Appendix. Empty-core ion potentials and nearly-free-electron gaps

Conventions. Gaussian units are used, and e > 0 is the elementary charge. All potentials are potential energies of an electron. Ω is the crystal volume per ion, Z the ion's valence and m the electron mass. Lengths are quoted in bohr, a₀ = ħ²/(me²). A "gap" is the splitting of two bands at one wave vector.

Problem 1. The bare form factor

An ion acts on an electron through the empty-core potential w(r) = 0 for r < R_c and w(r) = −Ze²/r for r > R_c. Find v₀(q) = (1/Ω) ∫ d³r exp(−iq·r) w(r) for q > 0, and its first node.

Solution. The integral over directions gives

∫ dΩ_r exp(−iq·r) = 4π sin(qr)/(qr),

where dΩ_r is the element of solid angle. Hence

v₀(q) = −(4πZe²/(Ωq)) ∫ from R_c to ∞ of sin(qr) dr.

The radial integral is defined by a factor exp(−sr) with s → 0⁺, which stands for a Coulomb tail cut off at a distance 1/s. For s > 0,

∫ from R_c to ∞ of exp(−sr) sin(qr) dr = exp(−sR_c) [q cos(qR_c) + s sin(qR_c)]/(q² + s²).

The limit s → 0⁺ is cos(qR_c)/q, so that

v₀(q) = −4πZe² cos(qR_c)/(Ωq²).

The first node lies at q₀ = π/(2R_c). Below it v₀ is negative, as for a point ion. For q₀ < q < 3q₀ the cosine is negative and v₀ is positive.

Problem 2. From one ion to the crystal

A crystal has n ions per cell at positions d_j, so the cell volume is nΩ. Find the Fourier coefficients of the summed ion potential, and show that the coefficient at G = 0 has no influence on gaps.

Solution. Write V(r) = Σ_G V_G exp(iG·r). Integration of the summed potential over one cell collects each ion's potential over all space, with a phase set by its position:

V_G = S(G) v₀(G), S(G) = (1/n) Σ_j exp(−iG·d_j).

With one ion per cell, placed at the origin, S(G) = 1 for every reciprocal lattice vector.

For q → 0 the ion term diverges as −4πZe²/(Ωq²). The valence electrons have the mean density Z/Ω and contribute +4πZe²/(Ωq²). The sum of the two is

4πZe² [1 − cos(qR_c)]/(Ωq²) → 2πZe²R_c²/Ω.

This is a finite constant. It shifts all bands equally and drops out of every gap. Energies below are counted from the mean potential.

Problem 3. Screening by the valence electrons

Treat the valence electrons as a uniform gas at zero temperature with Fermi wave number k_F = (3π²Z/Ω)^(1/3). Keep their response to first order and their mutual interaction as the Hartree term alone. Find the screened form factor v(q).

Solution. Let the total potential be v exp(iq·r) plus its complex conjugate, and let E_k = ħ²k²/(2m). First-order perturbation theory gives the density component that belongs to exp(iq·r):

δn = 2v ∫ d³k/(2π)³ f_k [1/(E_k − E_(k+q)) + 1/(E_k − E_(k−q))],

where f_k is 1 inside the Fermi sphere and 0 outside. Shifting k by q in the second term turns the integrand into (f_k − f_(k+q))/(E_k − E_(k+q)). This vanishes when both states are occupied, so the zeros of the denominator cancel and each term may be taken as a principal value. The two terms are then equal.

With E_k − E_(k+q) = −ħ²(q² + 2kqμ)/(2m), where μ is the cosine of the angle between k and q, the integral over μ gives

∫ from −1 to 1 of dμ/(q² + 2kqμ) = (1/(2kq)) ln|(q + 2k)/(q − 2k)|.

Set k = k_F t and q = 2k_F x. The remaining integral is

∫ from 0 to 1 of t ln|(x + t)/(x − t)| dt = x + ½(1 − x²) ln|(1 + x)/(1 − x)| = 2x F(x),

F(x) = ½ + [(1 − x²)/(4x)] ln|(1 + x)/(1 − x)|.

Collecting the factors, δn = −(m k_F/(π²ħ²)) F(x) v. This density adds the potential 4πe²δn/q² to that of the ions, so v = v₀ + 4πe²δn/q². Solving for v,

v(q) = v₀(q)/ε(q), ε(q) = 1 + (4k_F/(πa₀q²)) F(q/2k_F).

Therefore

v(q) = −4πZe² cos(qR_c)/(Ωq²ε(q)).

In the integral for 2xF(x) the logarithm is positive, because x + t > |x − t|. Hence F > 0 and ε > 1. Screening reduces the magnitude of the form factor but moves neither its node nor its sign.

Problem 4. The gap and the character of its edges

Keep the two plane waves with wave vectors k and k − G, where k = G/2 + p. Let U = S(G)v(G) be real. Find the two energies, the gap at p = 0, and the state that belongs to each edge for an ion at the origin.

Solution. The kinetic energies of the two waves are ħ²(p ± G/2)²/(2m), and the potential couples them by U. The matrix of the two waves has the eigenvalues

E± = ħ²(p² + G²/4)/(2m) ± √[(ħ²p·G/(2m))² + U²].

The splitting is smallest where p·G = 0, which is the plane of the zone face. There it equals

E_gap = 2|U| = 2|S(G)v(G)|.

At p = 0 the eigenstates are proportional to cos(G·r/2) and sin(G·r/2). The coupling corresponds to the potential 2U cos(G·r). Its mean value is +U in the normalised cosine state and −U in the normalised sine state. With E₀ = ħ²G²/(8m),

E_cos = E₀ + U, E_sin = E₀ − U.

About the origin the cosine is even and starts with a constant, so it is s-like. The sine is odd and starts with G·r/2, so it is p-like. With one ion per cell, a shift by a lattice vector R changes G·r/2 by a multiple of π and at most reverses the sign of either state. The assignment therefore holds at every ion.

For U > 0 the p-like edge is the lower one. The sine state has its nodes at the ions, where this Fourier component of the potential is repulsive. For U < 0 the order is reversed.

Problem 5. The gap near the node

Express U through the distance of G from q₀ for S(G) = 1, and find how the gap responds to a change of R_c at fixed crystal volume.

Solution. Since q₀R_c = π/2, the identity cos(GR_c) = −sin[(G − q₀)R_c] holds, and

U = A sin[(G − q₀)R_c], A = 4πZe²/(ΩG²ε(G)).

The gap 2|U| vanishes at G = q₀ and grows linearly with |G − q₀| close to it. Just above the node the p-like edge is lower, and just below it the s-like edge is.

At fixed volume A does not depend on R_c. The relative change of U per relative change of R_c is

d ln|U|/d ln R_c = −GR_c tan(GR_c).

This diverges at the node, so a gap that is small because of the node is also sensitive to the core radius.

Problem 6. The 111 and 200 faces of an fcc crystal

For an fcc crystal with cube edge a and one ion per primitive cell, find G, Ω and the plane waves that are degenerate at the centres of the 111 and 200 faces. Find the core radius at which each gap closes.

Solution. The cube holds four ions, so Ω = a³/4. In units of 2π/a the reciprocal lattice vectors have integer components that are all even or all odd. Thus

G₁₁₁ = 2π√3/a, G₂₀₀ = 4π/a.

At the centre of the 111 face, k = (½, ½, ½). The waves with the smallest kinetic energy have components ±½. Two of them differ by a reciprocal lattice vector if no sign or all three signs are reversed. This leaves k and −k.

At the centre of the 200 face, k = (1, 0, 0). Subtracting an all-even vector leaves components of the type (odd, even, even), whose shortest members are ±(1, 0, 0). Subtracting an all-odd vector leaves the type (even, odd, odd), whose shortest members, such as (0, 1, 1), are longer. Again k and −k remain.

Both lowest levels are therefore twofold, and Problem 4 applies once the higher waves are dropped. The gaps close when GR_c = π/2, that is at

R_c = a/(4√3) for 111, R_c = a/8 for 200.

Problem 7. Aluminium with R_c = 1.12 bohr

Evaluate both gaps for a model of fcc aluminium with the given core radius, an assumed valence Z = 3 and an assumed cube edge a = 7.65 bohr. State the order of the edges and the sensitivity of the result.

Solution. The volume per ion is Ω = 112 bohr³, and the Fermi wave number is k_F = 0.926 bohr⁻¹. The node of the form factor lies at q₀ = 1.402 bohr⁻¹. The formulas above then give the following values.

For the 111 face:
G = 1.423 bohr⁻¹
cos(GR_c) = −0.0225
ε(G) = 1.45
v(G) = 0.0703 eV
gap = 0.141 eV

For the 200 face:
G = 1.643 bohr⁻¹
cos(GR_c) = −0.266
ε(G) = 1.29
v(G) = 0.699 eV
gap = 1.40 eV

Both reciprocal lattice vectors lie between q₀ and 3q₀, so v(G) is positive for both and the p-like edge is the lower one at each face. Counted from the mean potential, the p-like and s-like edges lie at 6.81 eV and 6.95 eV for 111, and at 8.48 eV and 9.88 eV for 200.

The role of the node follows from the gap that would result if the cosine had unit magnitude, which is twice the amplitude A of Problem 5. It is 6.25 eV for 111 and 5.26 eV for 200. Without the cosine the 111 gap would be the larger of the two. With it, the 200 gap is larger by a factor of 9.93, because G₁₁₁ lies closer to q₀.

Why is the 111 gap so much smaller than the 200 gap, although its amplitude A is larger? The plot shows v(q) and the amplitude A, evaluated at G = q, for R_c = 1.12 bohr, Z = 3 and a = 7.65 bohr. From G₁₁₁ to G₂₀₀ the amplitude falls, but v(q) rises from just above its node to a clearly positive value, and the gap is 2|v| at each mark.

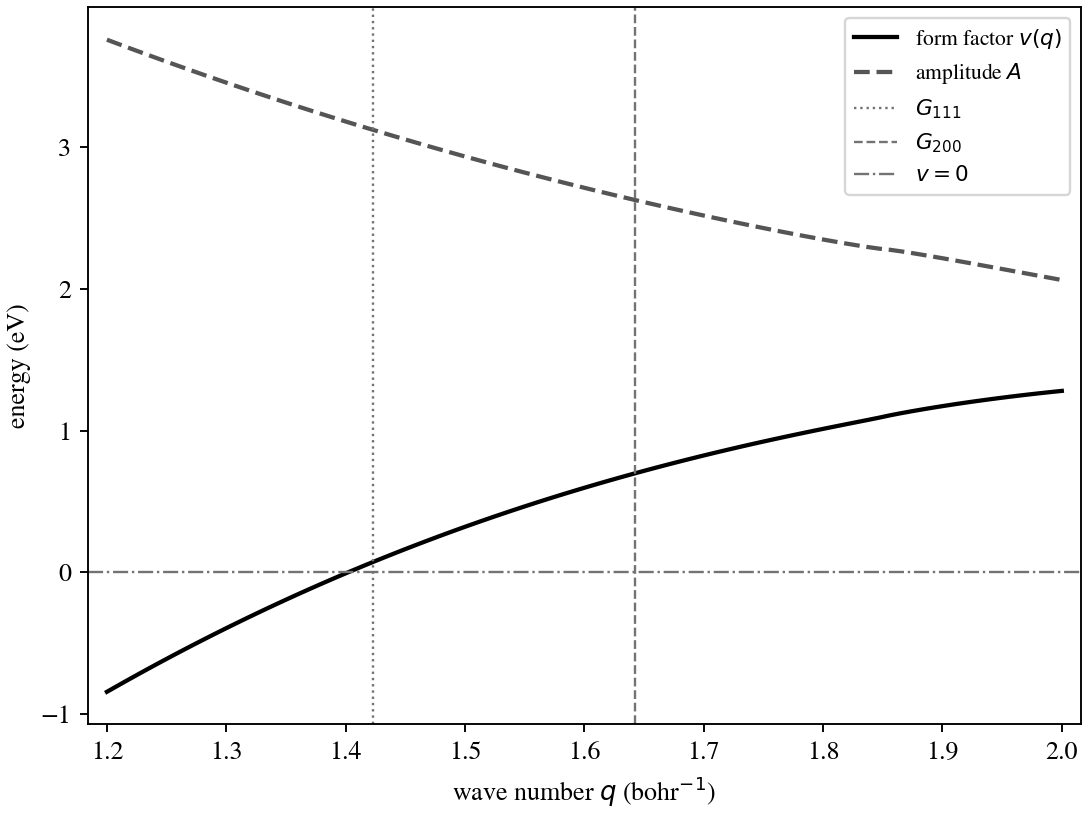

The same closeness makes the 111 value sensitive. At fixed a, the 111 gap closes at R_c = 1.104 bohr, which is 1.4 per cent below the given radius. The 200 gap closes at R_c = 0.956 bohr, which is 15 per cent below it. The logarithmic derivative of Problem 5 is 70.8 for 111 and 6.67 for 200.

At fixed R_c, the 111 gap closes when the cube edge reaches a = 4√3 R_c = 7.760 bohr, 1.4 per cent above the assumed value. Beyond that edge length v(G₁₁₁) is negative and the s-like state becomes the lower one. The 111 gap and the order of its edges thus depend on the assumed cube edge as well as on the given core radius.

These values belong to the model: a local empty-core potential, linear Hartree screening by a uniform electron gas, and two plane waves at each face centre.